## Breakup of a thin interfacial oxide: the critical hole

Two hydrophilically bonded Si(100) wafers are separated by a closed oxide film of uniform thickness $h$. Their surface normals are parallel, and one crystal is turned about the common normal by a small twist angle $\theta$ from perfect alignment. A hole can open in the film, and silicon then fills it from both sides. The question is how large the hole must be before further growth lowers the free energy, and what barrier must be crossed to get there.

### Premises and conventions

- The hole is a cylinder of radius $r$ whose axis is normal to the film. It passes through the whole film.
- $s>0$ is the free energy per area of one Si/SiO₂ interface. It has the same value on the flat faces and on the side wall of the hole.
- $g\ge 0$ is the free energy per area of the boundary between the two silicon crystals where they touch. For a given twist it has the same value at every $r$.
- Strain energy and the energy of the lines where interfaces meet are left out.
- The volumes of oxide and silicon are conserved, and neither phase changes its composition. Displaced oxide spreads over the rest of a film of very large area.
- $\Delta G(r)$ is the free energy with the hole minus that of the closed film. A positive value is a cost.

The numerical model has $h$ = 0.5 nm and an assumed interface energy $s$ = 0.5 J/m². The boundary energy follows the Read–Shockley form for low-angle boundaries,

$$
g(\theta)=g_m\,\frac{\theta}{\theta_m}\left(1-\ln\frac{\theta}{\theta_m}\right),\qquad 0<\theta\le\theta_m ,
$$

with assumed parameters $g_m$ = 0.6 J/m² and $\theta_m$ = 15°. Two twists are compared, 1° and 5°. The premise of a uniform $g$ assigns the areal average even to a hole narrower than the spacing of the dislocations that make up the boundary. The numbers below are therefore results of this model.

### A wrong attempt

**This attempt contains an error, and its results are wrong.**

A hole of radius $r$ removes a disc of interface from the upper face of the oxide and another from the lower face. The gain is $2\pi r^2 s$. The hole also creates a side wall of area $2\pi r h$, which costs $2\pi r h s$. The attempt therefore writes

$$
\Delta G_w(r)=2\pi r h s-2\pi r^2 s .
$$

Setting the derivative to zero gives

$$
2\pi h s-4\pi r s=0\quad\Rightarrow\quad r_w=\frac{h}{2},
$$

and insertion gives the barrier

$$
\Delta G_w(r_w)=\pi h^2 s-\frac{\pi h^2 s}{2}=\frac{\pi h^2 s}{2}.
$$

For the model film this is a critical radius of 0.250 nm and a barrier of 1.23 eV. Neither formula contains $\theta$, so the attempt concludes that the twist of the wafers has no influence on the breakup of the oxide.

### The symptom

The behaviour of a very wide hole gives the error away. Its wall area grows as $r$ and its face area as $r^2$, so the energy change per hole area must approach the difference between two flat states:

- before: oxide between two silicon crystals, with energy $2s$ per area;
- after: two silicon crystals in contact, with energy $g$ per area.

The required limit is $g-2s$. The attempt gives instead

$$
\lim_{r\to\infty}\frac{\Delta G_w(r)}{\pi r^2}=-2s .
$$

This is the correct limit if $g=0$, that is, if the contact between the crystals costs nothing. The attempt has thus replaced two twisted crystals by one continuous crystal inside the hole.

The special case $g=2s$ makes the contradiction sharp. Replacing the oxide by a silicon boundary then brings no gain per area, while the side wall still costs energy. The total cost rises with $r$ without a maximum, so there is no finite critical radius. The attempt nevertheless returns $h/2$.

### The faulty line

The faulty line is the first equation of the attempt,

$$
\Delta G_w(r)=2\pi r h s-2\pi r^2 s .
$$

It counts the interfaces that vanish and the wall that appears, but it omits the silicon grain boundary that forms across the hole. This boundary has area $\pi r^2$ and costs $\pi r^2 g$. The differentiation and the insertion that follow are correct, and they carry the omission into both results.

### The mended derivation

**Energy balance.** Let the film have lateral area $A$. When a hole of radius $r$ opens, the oxide occupies the area $A-\pi r^2$, and conservation of its volume raises its thickness to

$$
h'=\frac{hA}{A-\pi r^2}.
$$

The free energy of all interfaces is

$$
G(r)=2s\,(A-\pi r^2)+g\,\pi r^2+2\pi r h' s ,
$$

and the closed film has $G(0)=2sA$. As $A\to\infty$ at fixed $r$, $h'\to h$, and the difference becomes

$$
\Delta G(r)=2\pi r h s-\pi r^2(2s-g).
$$

The displaced oxide leaves no further term in this limit. Division by $\pi r^2$ and $r\to\infty$ give $g-2s$, as the comparison of the flat states requires.

**Critical radius.** The derivative is

$$
\frac{d\Delta G}{dr}=2\pi h s-2\pi r(2s-g).
$$

For $g<2s$ it vanishes at

$$
\boxed{\,r^*=\frac{h s}{2s-g}\,}
$$

The second derivative, $-2\pi(2s-g)$, is negative, so this point is a maximum. A hole with $r<r^*$ lowers its free energy by closing, and one with $r>r^*$ lowers it by growing. For $g\ge 2s$ the derivative is positive at every $r\ge0$, and no critical hole exists.

**Barrier.** At $r^*$ the wall term is

$$
2\pi r^* h s=\frac{2\pi h^2s^2}{2s-g},
$$

and the area term is

$$
\pi r^{*2}(2s-g)=\frac{\pi h^2s^2}{2s-g}.
$$

Their difference is

$$
\boxed{\,\Delta G^*=\frac{\pi h^2 s^2}{2s-g}\,}
$$

The balance also gives $\Delta G(2r^*)=0$. A hole between $r^*$ and $2r^*$ already grows downhill, although its free energy is still above that of the closed film. Beyond $2r^*$ it lies below.

### How the twist enters

The twist acts through $g$. Differentiation of the Read–Shockley form gives

$$
\frac{dg}{d\theta}=\frac{g_m}{\theta_m}\ln\frac{\theta_m}{\theta},
$$

which is positive for $0<\theta<\theta_m$. A larger twist therefore raises $g$, reduces $2s-g$, and increases both the critical radius and the barrier. In the model $g_m<2s$, so a critical hole exists at every twist in the stated range.

As $\theta\to0$, $g\to0$, and the mended formulas reduce to $h/2$ and $\pi h^2s/2$. The wrong attempt thus gives the limit of perfect alignment. The slope $dg/d\theta$ grows without bound in the same limit, so $g$ departs from zero more steeply than any linear function of the twist.

The plot below shows $\Delta G(r)$ at twists of 1° and 5°, together with $\Delta G_w(r)$ from the wrong attempt, all for $h$ = 0.5 nm and $s$ = 0.5 J/m². The maximum moves to a larger radius and a higher free energy as the twist increases. The curve of the wrong attempt, which is also the limit of perfect alignment, has the lowest maximum and the smallest critical radius.

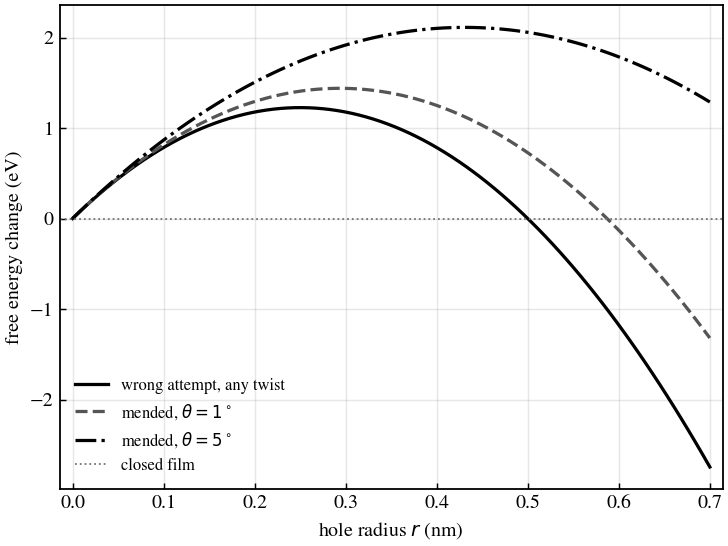

### Size of the error

The ratios of the correct results to the wrong ones are equal:

$$
\frac{r^*}{r_w}=\frac{\Delta G^*}{\Delta G_w(r_w)}=\frac{2s}{2s-g}.
$$

Relative to the correct value, the attempt therefore underestimates both quantities by the same fraction,

$$
1-\frac{r_w}{r^*}=\frac{g}{2s}.
$$

The consequence for nucleation follows if the rate of forming critical holes is proportional to $\exp(-\Delta G^*/k_BT)$, with a prefactor that is the same in both calculations. The attempt then overestimates the rate by

$$
Q=\exp\!\left(\frac{\Delta G^*-\Delta G_w(r_w)}{k_BT}\right).
$$

The table uses an annealing temperature of 1400 K, with $s$ and $g$ kept at their assumed values.

| Quantity | Wrong attempt, any twist | Mended, 1° | Mended, 5° |
|---|---:|---:|---:|
| Boundary energy $g$ (J/m²) | omitted | 0.148 | 0.420 |
| Critical radius (nm) | 0.250 | 0.294 | 0.431 |
| Barrier (eV) | 1.23 | 1.44 | 2.11 |
| Underestimate by the attempt (%) | – | 14.8 | 42.0 |
| Rate overestimate $Q$ | – | 5.87 | 1550 |

The two mended columns differ although film thickness, interface energy and temperature are the same. The difference comes from the twist alone, which the wrong attempt declared irrelevant.

### Problem

At what twist is the correct barrier of the model film 1.5 times the barrier of the wrong attempt?

**Solution.** Let $q$ be the required ratio. From $q=2s/(2s-g)$,

$$
g=2s\left(1-\frac1q\right).
$$

With $u=\theta/\theta_m$, the Read–Shockley form becomes

$$
u(1-\ln u)=\frac{2s}{g_m}\left(1-\frac1q\right).
$$

The left side rises from 0 to 1 as $u$ goes from 0 to 1. The right side is 0.556, so there is one solution in this interval, $u$ = 0.222. The twist is $\theta=u\theta_m$ = 3.32°, and the corresponding boundary energy is 0.333 J/m². The critical radius is larger than $h/2$ by the same factor $q$ and equals 0.375 nm.